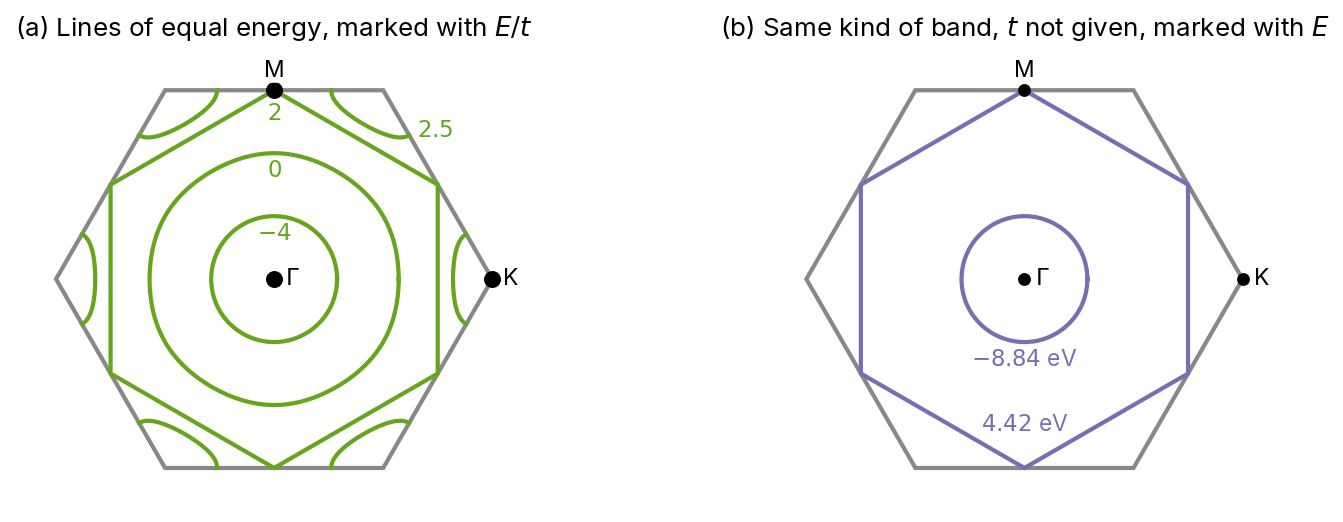

An electron that hops between nearest neighbours on a triangular lattice has the band energy

$$E = -2t\left[\cos x + 2\cos\frac{x}{2}\,\cos\frac{\sqrt{3}\,y}{2}\right],$$

where $x$ and $y$ are the components of the wave vector times the lattice spacing, and $t>0$ is the hopping energy. The bracket contains no energy at all. The shape of a contour therefore fixes only the ratio $E/t$, and a contour whose energy is also known gives $t$.

Panel (a) serves as the catalogue of shapes for this model band. Starting from Γ, the contours are closed curves that grow with energy. Near the corners K they are separate arcs. Between the two kinds lies a single contour with straight sides, which passes through M. Its right-hand side is the line $x=\pi$. There $\cos x=-1$ and $\cos(x/2)=0$, so the energy no longer depends on $y$, and $E=2t$ all along the line.

Panel (b) shows a band whose $t$ is not given, but the same hexagon is there. Divide the energy written beside it by the number on its twin in (a), and you have $t = 2.21$ eV.

This division assumes that both panels count energy from the same zero. In practice the zero may be shifted by an unknown constant $E_0$, and then one contour isn't enough. The circle in (b) supplies the second. Follow the line from Γ to M: the circle crosses it one third of the way up. Find the contour in (a) that crosses at the same place and read its label. From that contour to the hexagon, $E/t$ rises by 6. The two energies in (b) must therefore differ by $6t$, whatever the value of $E_0$. Their difference again gives $t=2.21$ eV, so here $E_0=0$.

Two contours inside the zone now give the energies at its special points. The formula puts the bottom of the band, at Γ, at $-6t=-13.26$ eV and the top, at K, at $3t=6.63$ eV. The full width is $9t\approx 19.9$ eV, although neither edge of the band is marked in (b).

The hexagon can also warn you when the formula doesn't fit a band. Changing $t$ changes the energy of the contour through M but never its shape, so the formula always gives it straight sides. If you met a triangular-lattice band in which those sides were bent, no choice of $t$ could reproduce them. The band would need a further term, such as hopping to second neighbours, before its contours could be used to find $t$.

A run of the calculation behind this took 0.099 s (wall time) on one thread of Intel Xeon at 2.3 GHz. The host was shared, so the time is rough.
